Entropy production in vapour deposition: the diffusion part and the surface part

1. The result and its conventions

Cadmium vapour carried in hydrogen condenses as a solid film on a wafer at T = 500 K. An atom passes two stages in series. It diffuses through a gas layer of thickness δ, and it is then incorporated into the film. Three pressures of Cd describe the process:

p_b: partial pressure at the outer edge of the gas layer, held constant by the feed
p_s: partial pressure in the gas directly above the film
p_eq: partial pressure at which Cd vapour in H₂, at the same temperature and total pressure, is in equilibrium with the film

The molar flux J is counted in moles per area and time, positive towards the film. R is the gas constant, and ln is the natural logarithm. The symbol Σ denotes the rate of entropy production per unit film area, with the unit W/(m² K). The result is

Σ = J R ln(p_b/p_eq) = J R ln(p_b/p_s) + J R ln(p_s/p_eq).

The first term on the right, Σ_d, belongs to diffusion. The second, Σ_r, belongs to the surface reaction, here condensation. If the surface reaches equilibrium with the gas above it, p_s = p_eq and Σ_r = 0. Diffusion then carries the whole of ln(p_b/p_eq), and deposition at p_b > p_eq remains irreversible.

The system ends at the outer edge of the gas layer. Entropy produced upstream, for example where vapour and hydrogen are mixed, is not part of Σ.

Both derivations share these premises:

- The temperature T and the total pressure P are uniform, and all heat is exchanged at T.
- The gas is an ideal mixture with one vapour species, Cd atoms. H₂ has no net flux towards the film.
- The gas layer is in steady state, so J is the same at every height.
- The film is pure Cd with a flat surface and constant properties. Its molar volume is set to zero beside that of the vapour, so the surface counts as fixed in the gas transport.

2. First derivation: energy and entropy balances

This route treats each stage as a box. It records what enters and leaves, and it needs no law for the speed of either stage.

Step 1. Properties of the vapour.
Let H_g be the molar enthalpy of Cd in the gas and S_g(p) its molar entropy at partial pressure p. For an ideal mixture at fixed T, H_g does not depend on p, and

S_g(p) = S° − R ln(p/p°),

where S° is the molar entropy at a reference pressure p°. For the film, the molar enthalpy H_f and the molar entropy S_f are constants.

Step 2. Balances for the gas layer.
Let q_d be the net heat received by the layer per area and time. Cd enters with enthalpy H_g and leaves with the same enthalpy. H₂ has no net flux and carries nothing in or out. In steady state the energy balance is

0 = J H_g − J H_g + q_d, hence q_d = 0.

The entropy content of the layer is also constant. Inflow, outflow, heat exchange and production therefore add to zero:

0 = J S_g(p_b) − J S_g(p_s) + q_d/T + Σ_d.

With q_d = 0 this gives

Σ_d = J [S_g(p_s) − S_g(p_b)] = J R ln(p_b/p_s).

The vapour leaves the layer at a lower partial pressure than it had on entry, and so with a higher molar entropy. No heat exchange pays for this increase, so it is produced inside the layer.

Step 3. Balances for the surface and the film.
The second box begins directly above the film and contains the film. Per area and time it gains J moles of solid. Let q_r be the heat it receives. At constant pressure the energy balance is

J H_f = J H_g + q_r, hence q_r = −J (H_g − H_f).

The entropy balance is

J S_f = J S_g(p_s) + q_r/T + Σ_r.

Solving for the production gives

Σ_r = J [S_f − S_g(p_s) + (H_g − H_f)/T].

Step 4. Elimination of the film properties.
At p_eq the molar Gibbs energies of vapour and film are equal:

H_g − T S_g(p_eq) = H_f − T S_f.

Rearranged, this reads

S_f + (H_g − H_f)/T = S_g(p_eq).

Inserted into Step 3, it leaves

Σ_r = J [S_g(p_eq) − S_g(p_s)] = J R ln(p_s/p_eq).

The heat of condensation has dropped out. It enters the entropy balance through q_r/T, and the equilibrium condition ties it to the entropy difference between vapour and film.

Step 5. Sum.
The two boxes touch at the plane directly above the film. What leaves one enters the other, so the productions add:

Σ = J R [ln(p_b/p_s) + ln(p_s/p_eq)] = J R ln(p_b/p_eq).

This completes the first derivation.

3. Second derivation: counting atomic jumps

This route follows single atoms. It finds the entropy change of one jump by counting arrangements, multiplies it by the rate of such jumps, and adds up all jumps. Enthalpies and heats do not have to be known.

Step 1. The cells.
Divide a gas column of cross-section A into cells of equal volume v, numbered i = 0, 1, …, m from the outer edge to the film. The spacing of the cell centres is a, with m a = δ. Cell i contains N_i Cd atoms, where N_i is large. Cell 0 is held at p_b, and cell m has the pressure p_s. The ideal gas law gives N_i = p_i v/(k_B T), with k_B the Boltzmann constant.

Step 2. Entropy change of one jump in the gas.
The number of states of N_i identical atoms in a dilute gas cell is W_i = (z v)^N_i / N_i!, where z depends on temperature alone. Move one atom from cell i to cell i+1. The factors z v cancel, because both cells have the same volume and temperature. The factorials give

ΔS = k_B ln[N_i/(N_{i+1} + 1)].

For large N_{i+1} this becomes

ΔS = k_B ln(N_i/N_{i+1}).

The energy of the atom is the same in both cells, so the jump exchanges no net heat with the surroundings. A jump in the reverse direction has the opposite ΔS.

Step 3. Rate of entropy production in the gas.
In the dilute gas a Cd atom meets H₂ and no other Cd atom. Each atom therefore jumps to a given neighbouring cell with a frequency ω that does not depend on the numbers N_i. Per unit time, ω N_i atoms jump from i to i+1, and ω N_{i+1} jump back. The net current is

I = ω (N_i − N_{i+1}),

and this pair of cells produces entropy at the rate

k_B ω (N_i − N_{i+1}) ln(N_i/N_{i+1}) = k_B I ln(N_i/N_{i+1}).

In steady state I is the same for every pair. Adding the pairs from i = 0 to m − 1 makes all intermediate numbers cancel:

k_B I [ln(N_0/N_1) + ln(N_1/N_2) + … + ln(N_{m−1}/N_m)] = k_B I ln(N_0/N_m).

Now divide by A. With N_A the Avogadro constant, I/A = N_A J and k_B N_A = R. Since N_0/N_m = p_b/p_s,

Σ_d = J R ln(p_b/p_s).

Step 4. Entropy change of one capture by the film.
When the film captures an atom from cell m, the gas cell loses an atom, the film gains one, and the heat bath receives the energy released. The change in the gas cell is k_B ln N_m − k_B ln(z v). The changes in film and bath do not depend on N_m. Together,

ΔS = k_B ln N_m + C,

with C independent of N_m. Let N_eq be the number of atoms in cell m at p_eq. In equilibrium the total entropy is at its maximum, so the transfer of one atom leaves it unchanged: 0 = k_B ln N_eq + C. Subtraction removes C:

ΔS = k_B ln(N_m/N_eq).

Step 5. Rate of entropy production at the surface.
Captures occur at the rate κ N_m, with κ constant. Releases from the film occur at a rate that depends on the film and its temperature but not on N_m. At equilibrium captures and releases balance, so the release rate is κ N_eq. The net current is I = κ (N_m − N_eq), equal in steady state to the current through the gas. The production rate is

k_B κ (N_m − N_eq) ln(N_m/N_eq) = k_B I ln(N_m/N_eq).

Division by A gives

Σ_r = J R ln(p_s/p_eq).

Step 6. Sum and sign.
Adding Steps 3 and 5 gives Σ = J R ln(p_b/p_eq). Every contribution has the form (forward rate − reverse rate) × ln(forward rate/reverse rate). Both factors have the same sign, so no contribution is negative. This completes the second derivation.

The cells also show where in the gas the entropy arises. Let c = p/(RT) be the molar concentration, z' the distance from the outer edge, and D = ω a² the diffusion coefficient. As a tends to zero, the production per volume becomes

−J R (dc/dz')/c = R D (dc/dz')²/c.

With constant D the concentration falls linearly, so this density is proportional to 1/c. It is largest next to the film, where it exceeds the value at the outer edge by the factor p_b/p_s.

4. What each route assumes

The first route adds to the shared premises the existence of definite molar enthalpies and entropies at the two planes and in the film. It assumes neither Fick's law nor a rate law for condensation. It also does not use p_b ≪ P: with an ideal mixture and no net flux of H₂, the balances hold at any Cd fraction. In return, it does not predict J or p_s. These must be given.

The second route assumes a rate model. Jump frequencies do not depend on the Cd concentration, which is where diluteness enters. Capture is proportional to the pressure above the film, and release does not depend on it. The atom numbers per cell are large. In return, the route shows that each stage separately has Σ ≥ 0, and it supplies the flux laws from which J and p_s follow.

Two inputs are common to both: the ideal-gas dependence of entropy on ln p, and equilibrium between vapour and film at p_eq. The first route uses equilibrium as equality of molar Gibbs energies, the second as a maximum of total entropy.

5. From the split to fluxes

The jump model gives two linear flux laws. Define the velocities u_d = D/δ for diffusion and u_r = κ a for the surface. Then

J = u_d (p_b − p_s)/(RT) = u_r (p_s − p_eq)/(RT).

Solving for the pressure above the film and for the flux gives

p_s = (u_d p_b + u_r p_eq)/(u_d + u_r),
J = U (p_b − p_eq)/(RT), with U = u_d u_r/(u_d + u_r).

The diffusion law contains the dilute limit. With H₂ stagnant, the Cd flux also carries a drift part J p/P, so that J (1 − p/P) = −(D/RT) dp/dz'. Setting p/P to zero in the bracket gives the linear law.

6. A worked model

The following parameters are assumed and describe a model, not measured cadmium:

total pressure P = 10000 Pa
bulk pressure p_b = 2 Pa
equilibrium pressure p_eq = 0.2 Pa
diffusion coefficient D = 10 cm²/s
layer thickness δ = 1 cm
surface velocity u_r = 20 cm/s

The diffusion velocity is u_d = 10 cm/s. The pressure above the film is p_s = 0.800 Pa, and the flux is J = 2.89 × 10⁻⁵ mol/(m² s). At the same p_b and p_s, integrating the flux equation with the bracket retained gives a flux larger by 0.014 %.

Diffusion
  pressure drop: 1.20 Pa
  entropy production: 2.20 × 10⁻⁴ W/(m² K)
  share of the total: 39.8 %

Surface reaction
  pressure drop: 0.600 Pa
  entropy production: 3.33 × 10⁻⁴ W/(m² K)
  share of the total: 60.2 %

Total
  pressure drop: 1.80 Pa
  entropy production: 5.53 × 10⁻⁴ W/(m² K)

Diffusion takes the larger pressure drop, yet the surface produces more entropy. The flux depends on pressure differences, whereas entropy production depends on pressure ratios. The stage that works at lower pressure produces more entropy for the same pressure drop.

7. What surface equilibrium changes

Case A: fixed bulk pressure.
Let u_r grow without limit while p_b, p_eq and u_d stay fixed. Then p_s tends to p_eq and Σ_r to zero. The entropy produced per mole of film, Σ/J = R ln(p_b/p_eq), does not change, because it contains the end pressures alone. The flux rises, because U rises towards u_d. The production rate

Σ = U (p_b − p_eq) ln(p_b/p_eq)/T

therefore rises too, by the factor 1 + u_d/u_r. In the model this factor is 1.50, and Σ reaches 8.29 × 10⁻⁴ W/(m² K). In this limit the whole loss lies in the gas, and its rate is higher than at finite u_r.

The plot below shows Σ and its two parts against u_r, with T = 500 K, p_b = 2 Pa, p_eq = 0.2 Pa and u_d = 10 cm/s held fixed. As u_r grows, the surface part first rises with the flux, passes through a maximum and then falls towards zero. The diffusion part rises throughout and overtakes it, while the total climbs to the limit for surface equilibrium.

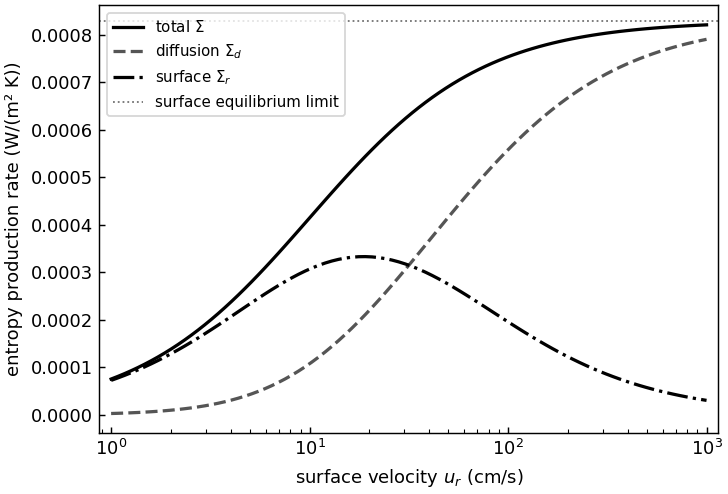

Case B: fixed flux.
Keep J and u_d, and let the surface be at equilibrium. Diffusion still needs the pressure drop p_b − p_s, so the required bulk pressure falls to

p_b' = p_eq + (p_b − p_s).

In the model this is 1.40 Pa. The entropy produced per mole falls from 2.30 R to 1.95 R. The saving, 0.357 R, is smaller than the former surface term, 1.39 R. The reason is that diffusion now works between lower pressures, and the same pressure drop is a larger pressure ratio there.

The reversible limit.
Reversible deposition requires p_b to approach p_eq. Write p_b = p_eq (1 + x) with small positive x. The flux is proportional to x. The entropy per mole, R ln(1 + x), tends to R x, and the production rate Σ tends to U p_eq x²/T. With finite U, the loss per mole therefore vanishes together with the deposition rate.

8. Exercises with solutions

Exercise 1. The layer thickness in the model is halved, with all other parameters unchanged. Find p_s and the diffusion share.

Solution. The velocity u_d doubles. The pressure above the film becomes 1.10 Pa. The diffusion share is ln(p_b/p_s)/ln(p_b/p_eq), which gives 26.0 %. Faster diffusion moves entropy production towards the surface.

Exercise 2. For which u_r/u_d do both stages produce the same entropy?

Solution. Equal logarithms require p_b/p_s = p_s/p_eq, so p_s = √(p_b p_eq). From the two flux laws,

u_r/u_d = (p_b − p_s)/(p_s − p_eq) = √(p_b/p_eq).

For the model pressures the ratio is 3.16. The model has u_r/u_d = 2, which lies below this value, so its surface share is the larger one.

Exercise 3. The feed is reduced to p_b = 0.1 Pa, below p_eq. Find the signs of J and Σ.

Solution. The film evaporates. The pressure above it is 0.167 Pa, and J = −1.60 × 10⁻⁶ mol/(m² s) is negative. Both logarithms are negative as well, so both products are positive. The total is Σ = 9.24 × 10⁻⁶ W/(m² K). The same split therefore describes evaporation into the carrier gas.